QUESTION

Thermionic emission at a lateral Pd contact to WSe₂: which power of T, and which mass?

A Pd contact meets a WSe₂ monolayer along a straight line, and holes cross that line within the plane of the sheet. I describe the holes by a parabolic band with total degeneracy g = 2. How does the current per unit contact width follow from the barrier height φ_B, the temperature T and the voltage V? Which power of T belongs in the Richardson plot, and which mass enters if the band is anisotropic?

ANSWER

For an isotropic band of mass m the law is

J = J₀ [exp(eV/k_BT) − 1],

J₀ = (g e/h²) √(2π m k_B³) T^(3/2) exp(−φ_B/k_BT).

The Richardson plot is therefore ln(J₀/T^(3/2)) against 1/T. In an anisotropic band, m is the mass-tensor element along the contact line. The derivation follows.

1. Conventions and premises

The sheet is the xy plane. The contact line runs along y, and x points from the semiconductor to the metal. J is the current per unit length of the contact line, positive when holes flow towards the metal. The elementary charge e is positive.

Hole energies ε are measured downward on the electron energy scale: ε = −E. If electrons have the Fermi level E_F, a hole state is occupied with probability

1 − 1/(exp[(E − E_F)/k_BT] + 1) = 1/(exp[(ε − μ)/k_BT] + 1), with μ = −E_F.

Holes thus obey the same Fermi function as electrons, with charge +e. The same derivation serves for electrons if the signs of charge and voltage are reversed.

V is the voltage of the semiconductor relative to the metal. A positive V raises the hole energy in the semiconductor, so the two chemical potentials satisfy

μ_s = μ_m + eV.

The premises are:

(a) Near each valley extremum the hole energy is ε = U(x) + ħ²(k_x² + k_y²)/(2m), with k measured from that extremum. The mass is the same from the semiconductor interior to the barrier top.

(b) The number g counts all equivalent states at a given k, spin and valley together. No further factor of 2 for spin is added.

(c) The band edge U depends on x alone. It equals U_s in the semiconductor interior and has its maximum U_max at the barrier. The barrier height is φ_B = U_max − μ_m, and it does not depend on V.

(d) Holes cross the barrier region elastically and without scattering. A hole whose energy of motion along x lies above the barrier top is transmitted with probability 1, and one below it with probability 0.

(e) Holes arriving from each side have the Fermi distribution of that side, at a common temperature T.

(f) The voltage satisfies eV < φ_B, and U_max ≥ U_s, so that the barrier top is the highest point on the path. With ζ = U_s − μ_s > 0, the second condition reads φ_B − eV − ζ ≥ 0.

2. Which holes cross

Since U does not depend on y, k_y is conserved. The total energy is conserved too. Hence the energy of motion along x,

ε_x = ε − ħ²k_y²/(2m) = U(x) + ħ²k_x²/(2m),

is conserved separately. By premise (d), a hole moving towards the metal crosses if ε_x > U_max. In the semiconductor interior this means k_x > k_b, where

ħ²k_b²/(2m) = U_max − U_s.

The energy of motion along the contact line does not help a hole over the barrier.

3. The flux from the semiconductor

The number of states per unit area in the element dk_x dk_y is g dk_x dk_y/(2π)². Each occupied state carries the current density e v_x, with v_x = ħk_x/m. Therefore

J(s→m) = (g e/4π²) ∫ dk_y ∫ dk_x v_x f_s,

where k_y runs from −∞ to ∞, k_x runs from k_b to ∞, and f_s is the Fermi function with μ = μ_s.

At fixed k_y, dε_x = (ħ²k_x/m) dk_x = ħ v_x dk_x. The velocity therefore cancels against the density of states along x:

J(s→m) = (g e/4π²ħ) ∫ dk_y ∫ dε_x f_s, with ε_x from U_max to ∞.

The interior band edge U_s has dropped out.

The inner integral is elementary. Define

η = (μ_s − U_max)/k_BT = (eV − φ_B)/k_BT,

which is negative by premise (f). Then

∫ dε_x f_s = k_BT ln(1 + exp[η − ħ²k_y²/(2m k_BT)]).

The exponential is smaller than 1, so the logarithm can be expanded with ln(1 + z) = z − z²/2 + z³/3 − … . The nth term contains the Gaussian integral

∫ dk_y exp[−nħ²k_y²/(2m k_BT)] = √(2π m k_BT/n)/ħ.

Integration term by term is allowed because the sum of the absolute values converges. With 4π²ħ² = h² the result is

J(s→m) = (g e/h²) k_BT √(2π m k_BT) S(η),

S(η) = exp(η) − exp(2η)/2^(3/2) + exp(3η)/3^(3/2) − … .

4. The Boltzmann form

For η < 0 the terms of S alternate in sign and decrease in size. The sum therefore lies below its first term, by less than the second term:

0 < 1 − S(η)/exp(η) < exp(η)/2^(3/2).

If exp(η) is small compared with 1, S(η) may be replaced by exp(η). This requires the chemical potential of the emitting side to lie several k_BT below the barrier top. It gives

J(s→m) = (g e/h²) k_BT √(2π m k_BT) exp[(eV − φ_B)/k_BT].

5. The flux from the metal and the net current

Consider a fixed energy and a fixed wavevector along the contact line. Conservation of probability in elastic scattering makes the transmission, summed over all channels, the same in both directions. The flux from the metal is therefore the same integral with f_m in place of f_s, that is, with μ_m in place of μ_s. The details of the metal's band structure are not needed.

Since (μ_m − U_max)/k_BT = −φ_B/k_BT,

J(m→s) = (g e/h²) k_BT √(2π m k_BT) exp(−φ_B/k_BT) = J₀.

This flux does not depend on V, because φ_B does not. Subtracting it from the flux of section 4 gives

J = J(s→m) − J(m→s) = J₀ [exp(eV/k_BT) − 1].

At V = 0 the net current vanishes, as equilibrium demands. For a reverse voltage with exp(eV/k_BT) much smaller than 1, J tends to −J₀.

6. Where the power 3/2 comes from

The prefactor can be read as a density times a velocity. A Boltzmann gas with its band edge φ_B above the chemical potential has the areal density

n_b = g m k_BT/(2πħ²) × exp(−φ_B/k_BT).

Its mean velocity towards one side, with holes moving the other way counted as zero, is

√(k_BT/(2πm)).

The product e n_b √(k_BT/(2πm)) equals J₀. The density prefactor supplies one power of T and the velocity supplies half a power.

A second reading shows the role of dimension. Motion along x contributes k_BT/h, because the velocity cancels. Each direction parallel to the contact contributes √(2π m k_BT)/h. For an isotropic parabolic band in d dimensions, under the same premises,

J₀ = g e (k_BT/h) [√(2π m k_BT)/h]^(d−1) exp(−φ_B/k_BT).

The case d = 3 gives T² and a current per area. The case d = 2 gives T^(3/2) and a current per width.

7. The Richardson plot

Divide each measured J by exp(eV/k_BT) − 1 to obtain J₀. Then

ln(J₀/T^(3/2)) = constant − φ_B/(k_BT),

where the logarithm is taken of the numerical value in fixed units. If φ_B does not depend on temperature, the plot against 1/T is a straight line of slope −φ_B/k_B.

If instead φ_B = φ₀ − γT with constant γ, then −φ_B/(k_BT) = −φ₀/(k_BT) + γ/k_B. The slope now gives φ₀, and the intercept is shifted by γ/k_B. The prefactor read from the intercept then contains the factor exp(γ/k_B).

Suppose φ_B does not depend on temperature and the same data are plotted as ln(J₀/T²). The extra term is −(1/2) ln T = (1/2) ln(1/T), whose derivative with respect to 1/T is T/2. The local slope becomes −φ_B/k_B + T/2, so the apparent barrier is

φ_app = φ_B − k_BT/2.

For a line drawn through two temperatures T₁ < T₂ the corresponding result is

φ_app = φ_B − k_B ln(T₂/T₁)/[2(1/T₁ − 1/T₂)].

The T² plot therefore returns too low a barrier for a current that follows the two-dimensional law with a temperature-independent φ_B.

8. Anisotropic bands

Replace the kinetic energy by

K = (ħ²/2)(w_xx k_x² + 2w_xy k_x k_y + w_yy k_y²),

where w is the inverse mass tensor, positive definite and independent of x. At fixed k_y, ħ v_x = ∂K/∂k_x, so v_x dk_x = dK/ħ and the velocity cancels as before.

For a given k_y, the lowest kinetic energy occurs where v_x = 0, at k_x = −w_xy k_y/w_xx. Its value is

K_min = (ħ²k_y²/2)(w_yy − w_xy²/w_xx) = ħ²k_y²/(2M_yy),

M_yy = w_xx/(w_xx w_yy − w_xy²).

This M_yy is the yy element of the mass tensor M = w⁻¹. At the barrier top a hole must have at least the energy U_max + K_min. The integrals of section 3 therefore keep their form with m replaced by M_yy:

J₀ = (g e/h²) k_BT √(2π M_yy k_BT) exp(−φ_B/k_BT).

If the contact line makes an angle θ with the principal axis of mass m_a, and the other principal mass is m_b, then

M_yy = m_a cos²θ + m_b sin²θ.

For a line along a principal axis, the relevant mass is the one along the line, transverse to the current. The mass along the current drops out. If valleys have different orientations but the same edge energy, g√M_yy is replaced by the sum of √M_yy over all valley and spin states.

9. Numerical illustration: Pd on WSe₂, holes

Take a model contact at T = 300 K with a forward voltage V = 0.10 V. The assumed model parameters are:

- two valleys with one spin state each, so g = 2
- an isotropic hole mass m = 0.45 m_e
- a barrier φ_B = 0.35 eV between the Pd Fermi level and the valence-band edge at the barrier top
- an interior band edge ζ = 0.10 eV from the semiconductor's chemical potential

In this model Pd enters through φ_B, as section 5 showed.

First check the premises. The barrier seen from the interior is φ_B − eV − ζ = 0.15 eV, which is positive. For the flux from the semiconductor, η = −9.67. The bound of section 4 limits the relative error of its Boltzmann form to 2.2 × 10⁻⁵.

The thermal energy is k_BT = 25.9 meV. The prefactor is

(g e/h²) k_BT √(2π m k_BT) = 312 A/m.

The Boltzmann factor is exp(−φ_B/k_BT) = 1.32 × 10⁻⁶, so

J₀ = 4.12 × 10⁻⁴ A/m.

The voltage factor is exp(eV/k_BT) − 1 = 46.9, and the net current per width is

J = 0.0193 A/m.

Since 1 A/m = 1 µA/µm, the same number is the current in µA for each µm of contact line.

For the Richardson plot, evaluate J₀ of the same model at 280 K and 320 K. The law gives 1.41 × 10⁻⁴ A/m and 0.00106 A/m. The line through the two points of ln(J₀/T^(3/2)) returns φ_B = 0.350 eV, the value put in. The line through the two points of ln(J₀/T²) returns 0.337 eV, which is too low by 12.9 meV.

The barrier from the T² plot falls steadily as the temperature rises, while the one from the T^(3/2) plot stays at φ_B. Each curve gives the barrier read from the local slope of its Richardson plot at temperature T, with φ_B held at 0.35 eV.

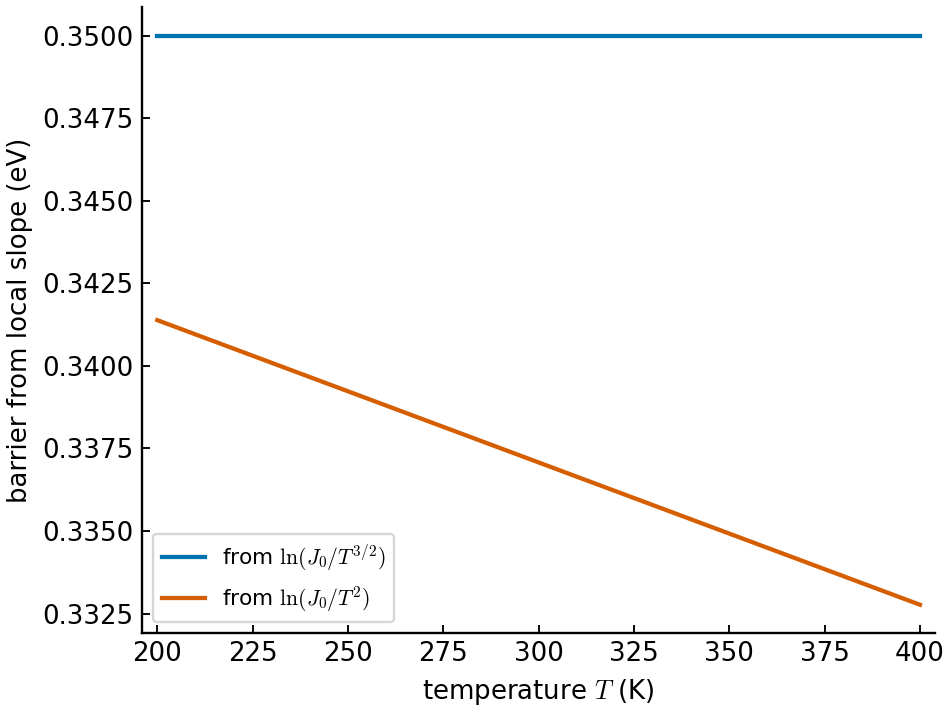

